## Photon-noise bound for locating a periodic alignment mark

Before two wafers are bonded, the position of an alignment mark is read from an image made of finitely many photons. For a sinusoidal image, the positions of these photons set a lower bound on the standard deviation of the reading. The bound follows from the Cauchy–Schwarz inequality and one elementary integral.

### Premises and conventions

1. The coordinate $x$ runs along the direction of periodicity and is measured in the plane of the mark. The mark is at rest during the exposure, and its position $\theta$ is the coordinate of one chosen intensity maximum.
2. The image has the profile $1+V\cos[k(x-\theta)]$ with $k=2\pi/p$. The period $p$ and the contrast $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ are known, and $0<V<1$. Any uniform background is included in $V$.
3. The detection window is fixed and has length $L=mp$ with $m$ a positive integer.
4. The detector records the coordinates $x_1,\dots,x_N$ of $N$ photons. Given $N$, they are independent, and each has a probability density proportional to the profile.
5. It is known beforehand which period of the mark is being read, so $\theta$ is sought near a known value.

Over whole periods the cosine integrates to zero, whatever $\theta$ is. The normalised density of one photon coordinate is therefore

$$f(x;\theta)=\frac{1}{L}\left\{1+V\cos[k(x-\theta)]\right\}.$$

### What "unbiased" means here

Let $T(x_1,\dots,x_N)$ be an estimator with finite variance at the true position $\theta_0$, and let $E_\theta$ denote the mean when the mark is at $\theta$. The estimator is called unbiased at $\theta_0$ if

$$E_{\theta_0}[T]=\theta_0,\qquad \left.\frac{d}{d\theta}E_\theta[T]\right|_{\theta_0}=1 .$$

The first condition makes the mean reading correct. The second makes it follow a small displacement of the mark at the correct rate.

Unbiasedness throughout an interval cannot be demanded. The joint density $\prod_i f(x_i;\theta)$ is a trigonometric polynomial in $k\theta$ of degree at most $N$, so $E_\theta[T]$ is one too. If it equalled $\theta$ on an interval, it would equal $\theta$ everywhere, because both functions are analytic. But a trigonometric polynomial is bounded, and $\theta$ is not.

### From the score to a variance bound

Define the score of one photon as the logarithmic derivative of its density:

$$s(x;\theta)=\frac{\partial \ln f}{\partial\theta}=\frac{kV\sin[k(x-\theta)]}{1+V\cos[k(x-\theta)]}.$$

Its mean vanishes, since

$$E_\theta[s]=\int_0^L f\,\frac{1}{f}\frac{\partial f}{\partial\theta}\,dx=\frac{kV}{L}\int_0^L\sin[k(x-\theta)]\,dx=0 .$$

Let $S=\sum_{i=1}^N s(x_i;\theta_0)$ and let $J=E_{\theta_0}[s^2]$ be the Fisher information per photon. The scores are independent and have zero mean, so the cross terms in $E_{\theta_0}[S^2]$ vanish and

$$\operatorname{Var}(S)=NJ .$$

Next, differentiate the mean of $T$. The joint density at $\theta_0$ is at least $[(1-V)/L]^N>0$, so finite variance of $T$ implies that $T^2$, and hence $|T|$, is integrable over the bounded region $[0,L]^N$. The $\theta$-derivative of the joint density is bounded, and dominated convergence permits differentiation under the integral. The derivative of the joint density at $\theta_0$ is the density times $S$, which gives

$$1=\left.\frac{d}{d\theta}E_\theta[T]\right|_{\theta_0}=E_{\theta_0}[TS]=E_{\theta_0}[(T-\theta_0)S].$$

The last step uses $E_{\theta_0}[S]=0$. By the Cauchy–Schwarz inequality,

$$1\le \operatorname{Var}(T)\operatorname{Var}(S)=\operatorname{Var}(T)\,NJ,
\qquad\text{so}\qquad \operatorname{Var}(T)\ge\frac{1}{NJ}.$$

This is the Cramér–Rao inequality for the present problem.

### The information per photon

Insert the density and its score into $J$, and set $u=k(x-\theta_0)$. The integrand has period $2\pi$ in $u$ and the window holds whole periods, so the average over the window equals the average over one period:

$$J=\int_0^L\frac{1}{f}\left(\frac{\partial f}{\partial\theta}\right)^2dx
=k^2\,\frac{1}{2\pi}\int_{-\pi}^{\pi}\frac{V^2\sin^2u}{1+V\cos u}\,du .$$

The numerator can be rewritten as

$$V^2\sin^2u=V^2-V^2\cos^2u=(1-V\cos u)(1+V\cos u)-(1-V^2).$$

Division by $1+V\cos u$ gives

$$\frac{V^2\sin^2u}{1+V\cos u}=1-V\cos u-\frac{1-V^2}{1+V\cos u}.$$

The first term averages to 1 and the second to 0. For the third, substitute $t=\tan(u/2)$, with $\cos u=(1-t^2)/(1+t^2)$ and $du=2\,dt/(1+t^2)$:

$$\int_{-\pi}^{\pi}\frac{du}{1+V\cos u}
=\int_{-\infty}^{\infty}\frac{2\,dt}{(1+V)+(1-V)t^2}
=\frac{2\pi}{\sqrt{(1+V)(1-V)}}=\frac{2\pi}{\sqrt{1-V^2}} .$$

The third term thus averages to $-(1-V^2)/\sqrt{1-V^2}=-\sqrt{1-V^2}$, and

$$J=k^2\left(1-\sqrt{1-V^2}\right).$$

### Result

With $k=2\pi/p$, the standard deviation $\sigma=\sqrt{\operatorname{Var}(T)}$ obeys

$$\boxed{\;\sigma\ \ge\ \frac{p}{2\pi\sqrt{N\left(1-\sqrt{1-V^2}\right)}}\;}$$

under the five premises, for every finite-variance estimator that is unbiased at the true position. The number of periods $m$ has dropped out: at fixed $N$, $p$ and $V$, a longer window of whole periods leaves the bound unchanged.

### The bound is attained

Consider

$$T_*=\theta_0+\frac{S}{NJ},$$

where $\theta_0$ is held fixed as the reference value in the formula. At $\theta_0$ its mean is $\theta_0$, because $E_{\theta_0}[S]=0$. The derivative of its mean is $E_{\theta_0}[T_*S]=\operatorname{Var}(S)/(NJ)=1$. It is therefore unbiased at $\theta_0$, and its variance is

$$\operatorname{Var}(T_*)=\frac{NJ}{(NJ)^2}=\frac{1}{NJ}.$$

No larger lower bound can hold under the same premises.

### Dependence on contrast

Multiplying and dividing by $1+\sqrt{1-V^2}$ gives

$$1-\sqrt{1-V^2}=\frac{V^2}{1+\sqrt{1-V^2}} .$$

For $0<V<1$ the denominator lies between 1 and 2. The smallest attainable standard deviation $\sigma_{\min}$ is therefore enclosed by

$$\frac{p}{2\pi V\sqrt N}<\sigma_{\min}<\frac{\sqrt2\,p}{2\pi V\sqrt N}.$$

As $V\to0$ the denominator tends to 2, and the ratio of $\sigma_{\min}$ to the right-hand expression tends to 1. As $V\to1$ the denominator tends to 1, and $\sigma_{\min}$ tends to $p/(2\pi\sqrt N)$.

The right-hand expression is itself the standard deviation of a simple estimator that weights each photon with a sine:

$$T_{\sin}=\theta_0+\frac{2}{NkV}\sum_{i=1}^N\sin[k(x_i-\theta_0)] .$$

At $\theta_0$ the sine has mean 0 and mean square $1/2$. The derivative of its mean with respect to $\theta$ is $kV/2$, so $T_{\sin}$ is unbiased at $\theta_0$. Its variance is

$$\operatorname{Var}(T_{\sin})=\frac{4}{N^2k^2V^2}\cdot\frac N2=\frac{2}{Nk^2V^2}.$$

The score weighting in $T_*$ lowers this variance by the factor $2\left(1-\sqrt{1-V^2}\right)/V^2$ in the precision $1/\operatorname{Var}$, that is, it multiplies the precision by this number, which exceeds 1.

The smallest attainable standard deviation stays close to that of the sine estimator at low contrast and bends down to the lower enclosure as $V\to1$. All three are plotted against $V$ in units of $p/(2\pi\sqrt N)$, so the curves hold for any fixed period and photon number.

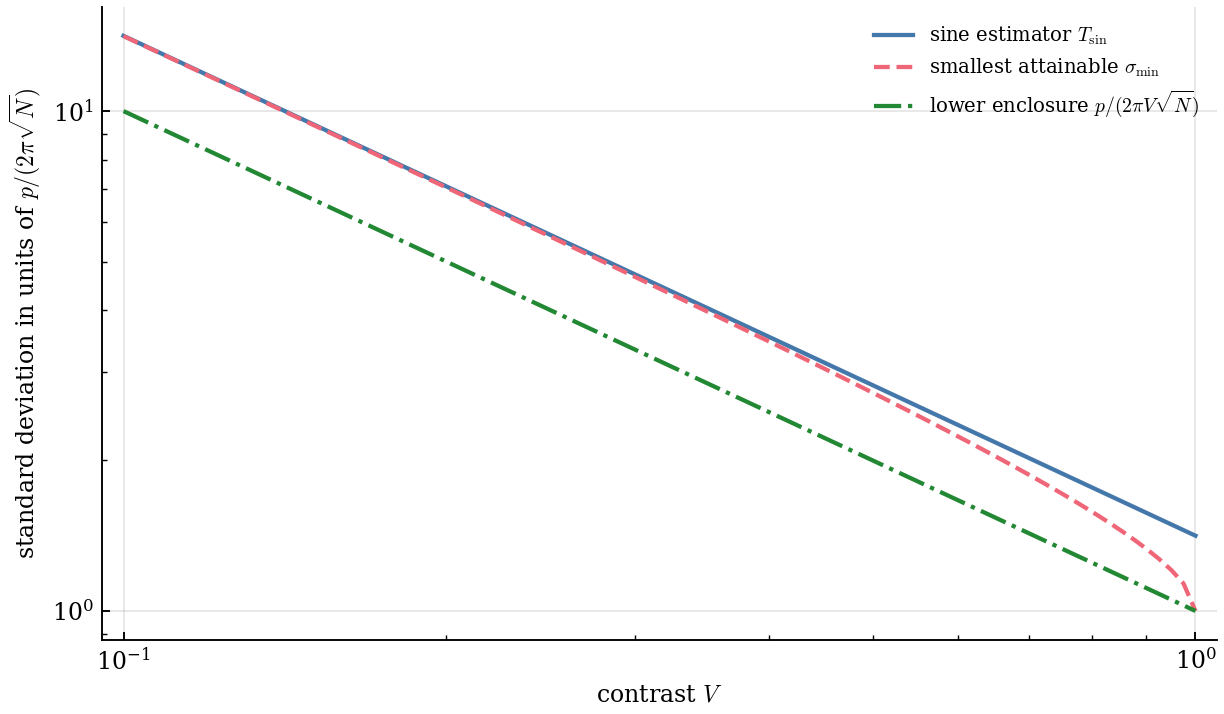

### Numerical illustration

A model mark has a period of 2 µm, and a short exposure yields $N=$ 10000 detected photons. The image contrast is assumed to be $V=$ 0.6.

The contrast factor is $1-\sqrt{1-V^2}=$ 0.200, so $N\left(1-\sqrt{1-V^2}\right)=$ 2000. The length $p/(2\pi)$ is 318 nm. Dividing it by the square root of the preceding number gives

$\sigma_{\min}=$ 7.12 nm.

For this model mark, photon noise prevents any estimator that is unbiased at the true position from having a standard deviation below 7.12 nm, which is 0.36 percent of the period.